# Negative-U charge balance of isolated hydrogen in phosphorus-doped silicon

## Problem

A silicon crystal at 400 K contains phosphorus and isolated interstitial hydrogen. Each hydrogen atom is in one of three charge states, H⁺, H⁰ or H⁻. The donor level $E_D$ belongs to the step H⁺/H⁰ and the acceptor level $E_A$ to the step H⁰/H⁻. The order of the levels is inverted, $E_D>E_A$, so the effective correlation energy $U=E_A-E_D$ is negative.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 400 K | given |
| Phosphorus density $N_D$ | 10¹⁷ cm⁻³ | given |
| Isolated hydrogen density $N_H$ | 2 × 10¹⁶ cm⁻³ | given |
| Spin degeneracy $g$ of H⁰ | 2 | given |
| Donor level depth $E_C-E_D$ | 0.2 eV | assumed |
| Acceptor level depth $E_C-E_A$ | 0.6 eV | assumed |
| Effective density of states $N_C$ of the conduction band at $T$ | 4 × 10¹⁹ cm⁻³ | assumed |

**Tasks**

1. Derive the ratio [H⁺]/[H⁻] and an upper bound on the neutral fraction.
2. Find the Fermi level and the concentrations of the three charge states.
3. Keep $N_H$ and $T$ fixed. Find the phosphorus density at which [H⁺] = [H⁻], and the neutral fraction there.

**Premises**

- The charge states are in thermal equilibrium with the electrons, and the hydrogen atoms do not interact with one another.
- $N_H$ counts hydrogen outside molecules and complexes, and it is held fixed.
- All phosphorus is ionised, and the electrons obey Boltzmann statistics.
- Holes are left out of the charge balance. The subsection "Check of the omitted holes" checks this step.
- $E_D$ and $E_A$ are free-energy differences at $T$. They include site multiplicity and vibrations, but not the spin factor $g$. H⁺ and H⁻ have no spin degeneracy.

Because the levels and $N_C$ are assumed, the numerical results are those of the model.

## Solution

### 1. Ratio and bound

Count the electrons on hydrogen from H⁺, which has none. H⁰ then has one electron and free energy $E_D$, and H⁻ has two electrons and free energy $E_D+E_A$. Each electron taken from the reservoir contributes $-E_F$, so the statistical weights are

$$
w_+=1,\qquad
w_0=g\,e^{-(E_D-E_F)/k_BT},\qquad
w_-=e^{-(E_D+E_A-2E_F)/k_BT}.
$$

The concentrations are proportional to the weights. Hence

$$
\frac{[\mathrm{H}^+]}{[\mathrm{H}^-]}=\frac{w_+}{w_-}
=\exp\!\left(\frac{E_D+E_A-2E_F}{k_BT}\right).
$$

The neutral fraction $f_0=w_0/(w_++w_0+w_-)$ becomes, after division by $w_0$,

$$
f_0=\frac{1}{1+\dfrac1g\left[e^{(E_D-E_F)/k_BT}+e^{(E_F-E_A)/k_BT}\right]}.
$$

The product of the two exponentials is $e^{(E_D-E_A)/k_BT}$, which does not depend on $E_F$. The arithmetic mean of two positive numbers is at least their geometric mean, so their sum is at least $2e^{(E_D-E_A)/2k_BT}$. This gives

$$
f_0\le f_0^{\max}=\frac{1}{1+\dfrac2g\,e^{(E_D-E_A)/2k_BT}} .
$$

Equality requires equal exponentials, that is $E_F=(E_D+E_A)/2$. At this Fermi level the ratio above equals 1, so the neutral fraction peaks where [H⁺] = [H⁻].

For the data, $k_BT$ = 34.5 meV and $E_D-E_A$ = 0.400 eV. The bound is $f_0^{\max}$ = 0.00301.

### 2. Fermi level and concentrations

Boltzmann statistics gives the electron density $n=N_C\,e^{-(E_C-E_F)/k_BT}$. Let $n^*$ be its value at $E_F=(E_D+E_A)/2$:

$$
n^*=N_C\exp\!\left[-\frac{(E_C-E_D)+(E_C-E_A)}{2k_BT}\right],
\qquad z=\frac{n}{n^*}.
$$

With the data, $n^*$ = 3.65 × 10¹⁴ cm⁻³. Since $z=e^{[E_F-(E_D+E_A)/2]/k_BT}$, the weights stand in the proportion

$$
w_+:w_0:w_-=\frac1z:c:z,\qquad c=g\,e^{-(E_D-E_A)/2k_BT}.
$$

The ratio of the charged states is therefore [H⁺]/[H⁻] $=(n^*/n)^2$.

Charge neutrality reads $n+[\mathrm{H}^-]=N_D+[\mathrm{H}^+]$, or

$$
n^*z=N_D+N_H\,\frac{1/z-z}{z+1/z+c}.
$$

The left side rises with $z$. The fraction on the right falls, because

$$
\frac{d}{dz}\,\frac{1/z-z}{z+1/z+c}
=-\frac{4/z+c\,(1+1/z^2)}{(z+1/z+c)^2}<0 .
$$

As $z\to0$ the right side tends to $N_D+N_H$ and the left side to zero. As $z\to\infty$ the left side grows without limit while the right side stays finite. There is thus exactly one solution. Numerically it is

- $z$ = 219,
- $n$ = 8.00 × 10¹⁶ cm⁻³,
- $E_C-E_F=k_BT\ln(N_C/n)$ = 0.214 eV.

The exponent in the charge ratio has the numerator

$$
E_D+E_A-2E_F=2(E_C-E_F)-(E_C-E_D)-(E_C-E_A),
$$

which is −0.372 eV. Division by $k_BT$ gives −10.8, and so [H⁺]/[H⁻] = 2.08 × 10⁻⁵.

The three fractions follow from the weights, and multiplication by $N_H$ gives the concentrations:

| State | Fraction | Concentration (cm⁻³) |
|---|---|---|
| H⁺ | 2.08 × 10⁻⁵ | 4.16 × 10¹¹ |
| H⁰ | 2.76 × 10⁻⁵ | 5.51 × 10¹¹ |
| H⁻ | 0.999952 | 2.00 × 10¹⁶ |

Hydrogen acts here as a compensating acceptor. Writing $f_+$ and $f_-$ for the charged fractions and using $f_++f_0+f_-=1$, the neutrality condition becomes

$$
n=N_D-N_H+N_H\,(2f_++f_0).
$$

The last term is 1.38 × 10¹² cm⁻³, compared with $N_D-N_H$ = 8.00 × 10¹⁶ cm⁻³. Nearly every hydrogen atom removes one electron from the conduction band.

### 3. Phosphorus density for equal charged populations

The condition [H⁺] = [H⁻] means $z=1$. The net charge on hydrogen then vanishes, and neutrality reduces to

$$
N_D=n^*.
$$

The required phosphorus density is 3.65 × 10¹⁴ cm⁻³. It does not depend on $N_H$, since the positive and negative hydrogen charges cancel.

The Fermi level now lies midway between the two hydrogen levels, at $E_C-E_F$ = 0.400 eV. The neutral fraction has its largest value, 0.00301, which corresponds to [H⁰] = 6.02 × 10¹³ cm⁻³. Each charged state holds a fraction 0.498 of the hydrogen. At this peak, H⁰ is less abundant than either charged state.

The neutral fraction peaks where the H⁺ and H⁻ curves cross, and at every Fermi level shown it lies below the larger of the two charged fractions. The three fractions are plotted against $E_C-E_F$ at $T$ = 400 K, with $E_C-E_D$ = 0.2 eV, $E_C-E_A$ = 0.6 eV and $g$ = 2. Vertical lines mark the Fermi levels found in tasks 2 and 3.

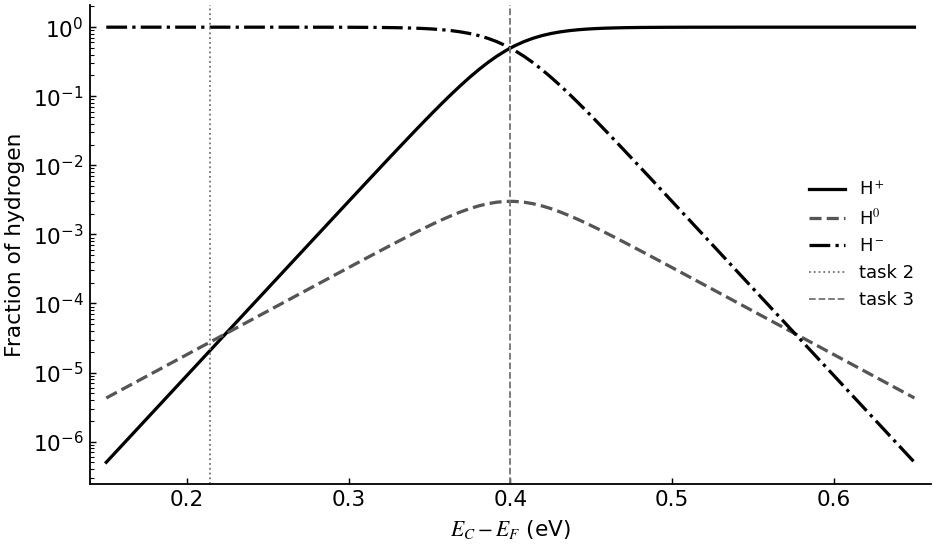

### Check of the omitted holes

For Boltzmann statistics in both bands, the hole density is

$$
p=\frac{N_CN_V}{n}\,e^{-E_g/k_BT}.
$$

Take an assumed valence-band density of states $N_V$ = 2 × 10¹⁹ cm⁻³. For the gap, use the compiled value $E_g$ = 1.12 eV at 300 K (Dahvyd Wing, 2021), with the assumption that it also holds in the model at 400 K.

- In task 2, $p/n$ = 9.67 × 10⁻¹⁰. Adding $p$ to the positive charge raises $n$ by less than $p$, because the hydrogen charge and $p$ itself both fall as $n$ rises.
- In task 3, $p/n^*$ = 4.65 × 10⁻⁵. The balance becomes $N_D=n^*-p$, so this ratio is the relative reduction of the required phosphorus density.

## Result

At the given doping, the model has $E_C-E_F$ = 0.214 eV, [H⁺]/[H⁻] = 2.08 × 10⁻⁵ and a neutral fraction of 2.76 × 10⁻⁵. The upper bound on the neutral fraction at this temperature is 0.00301, reached at a phosphorus density of 3.65 × 10¹⁴ cm⁻³.